# A hole's round trip from copper to oxygen

Follow one hole in a copper-oxygen plane. At time zero it is entirely on copper, not on one atom but in a wave over all copper sites with a definite wavevector $\mathbf k$. Hopping then carries it to the oxygens and back. How far does it get, and how long does the trip take? Both answers follow from the two band energies at that $\mathbf k$.

## The derivation

The model has one orbital on each copper atom and one on each oxygen atom. The hole's energy is 0 on copper and $\Delta$ on oxygen, and it hops only between neighbouring copper and oxygen atoms. Hopping conserves $\mathbf k$, and at each $\mathbf k$ the copper wave couples to just one combination of oxygen orbitals. The other combination stays at energy $\Delta$, and our hole never enters it.

Two states therefore suffice. Let their mixed eigenstates have energies $E_-$ and $E_+$, separated by $G=E_+-E_-$. The starting state contains them with probabilities $w_-$ and $w_+$. These add up to 1, and the mean energy must equal that of a hole on copper, which is zero:

$$w_-+w_+=1,\qquad w_-E_-+w_+E_+=0 .$$

Hence

$$w_-=\frac{E_+}{G},\qquad w_+=\frac{-E_-}{G}.$$

Each part now turns with its own phase. The amplitude for still finding the hole on copper is

$$c(t)=w_-e^{-iE_-t/\hbar}+w_+e^{-iE_+t/\hbar}.$$

Its squared magnitude is $1-4w_-w_+\sin^2(Gt/2\hbar)$. Whatever is missing from copper is on oxygen:

$$P_{\text{ox}}(t)=4w_-w_+\sin^2\frac{Gt}{2\hbar}.$$

The hole is back on copper after each period $T=h/G$, where $h=4.136$ eV fs. The greatest oxygen probability is $P_{\max}=4w_-w_+$. $\qquad\blacksquare$

## From the bands to the motion

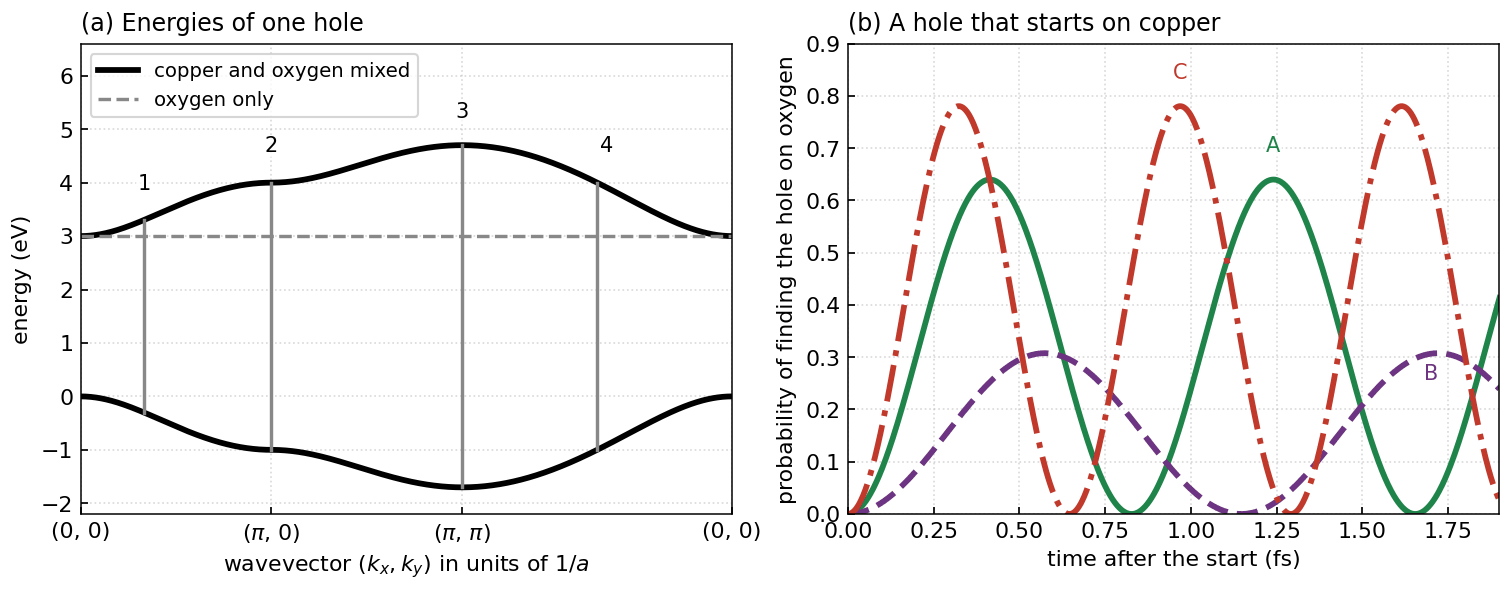

Each vertical line in panel (a) joins $E_-$ to $E_+$ at one wavevector. Its length sets the period, and the way the zero of energy divides it sets the height of the oscillation.

Take line 2, whose ends both fall on grid lines. The upper end is four times as far from zero as the lower one, so $w_-=4/5$ and $w_+=1/5$. The prediction is

$$P_{\max}=4\cdot\frac45\cdot\frac15=0.64 .$$

Divide 4.136 eV fs by the length of the line and you have the time of the first return. In panel (b), the green curve A meets both conditions.

The other curves can be placed by the same rule. The sum $E_-+E_+$ is fixed at $\Delta$, because mixing two levels does not change their sum. When a line grows, its two ends therefore move outward by equal amounts, and zero divides it more evenly. A longer line must give an oscillation that is both faster and higher. The longest and the shortest line thus find their partners in panel (b) without further arithmetic.

At the edges of panel (a), where $\mathbf k=(0,0)$, the lower band reaches zero. Then $w_+=0$, and the hole never leaves copper. Its hops to each oxygen from the two neighbouring copper atoms cancel.

## From the motion back to the bands

A stricter test runs the other way and uses panel (b) alone. Since $w_-+w_+=1$,

$$P_{\max}=1-(w_--w_+)^2=1-\left(\frac{\Delta}{G}\right)^2,$$

and therefore

$$\Delta=\frac hT\sqrt{1-P_{\max}} .$$

The three curves differ in height and in period, yet each must return the same oxygen energy.

For the purple curve B, the maximum is about 0.31 and the first return comes at about 1.15 fs. This gives

$$\Delta\approx\frac{4.136}{1.15}\sqrt{0.69}\ \text{eV}\approx3.0\ \text{eV}.$$

Now read the height and period of the red curve C and insert them. The root is much smaller, the frequency much higher, and their product comes back to the same value. It is the height of the grey dashed line in panel (a), recovered from the timing and the incompleteness of the hole's trips.

## Two holes with one curve

Panel (a) has four vertical lines, but panel (b) has only three curves. Compare the ends of line 4 with those of line 2: they lie at the same two energies. By the formula, a hole started at either wavevector follows curve A at every instant.

The two journeys still lead to different places. Line 4 stands halfway between $(\pi,\pi)$ and $(0,0)$, at $(\pi/2,\pi/2)$. The oxygens on bonds along $x$ and along $y$ receive the hole in the ratio

$$\sin^2\frac{k_x}{2}:\sin^2\frac{k_y}{2},$$

with $k_x,k_y$ in units of $1/a$, where $a$ is the copper-copper spacing. At line 2, with $\mathbf k=(\pi,0)$, the ratio is $1:0$, and only the $x$ bonds are visited. At line 4 it is $1:1$, so at the peak each kind of bond holds a probability of 0.32. Panel (b) adds the two kinds together, which hides the difference.

This exact agreement belongs to the model. In real cuprates a hole also hops directly between oxygens, with roughly half the copper-oxygen strength. That hopping shifts the coupled oxygen level by an amount proportional to $\sin^2(k_x/2)\sin^2(k_y/2)$ divided by the sum of the two squared sines. The shift is zero at line 2 but not at line 4, so the two holes would fall out of step.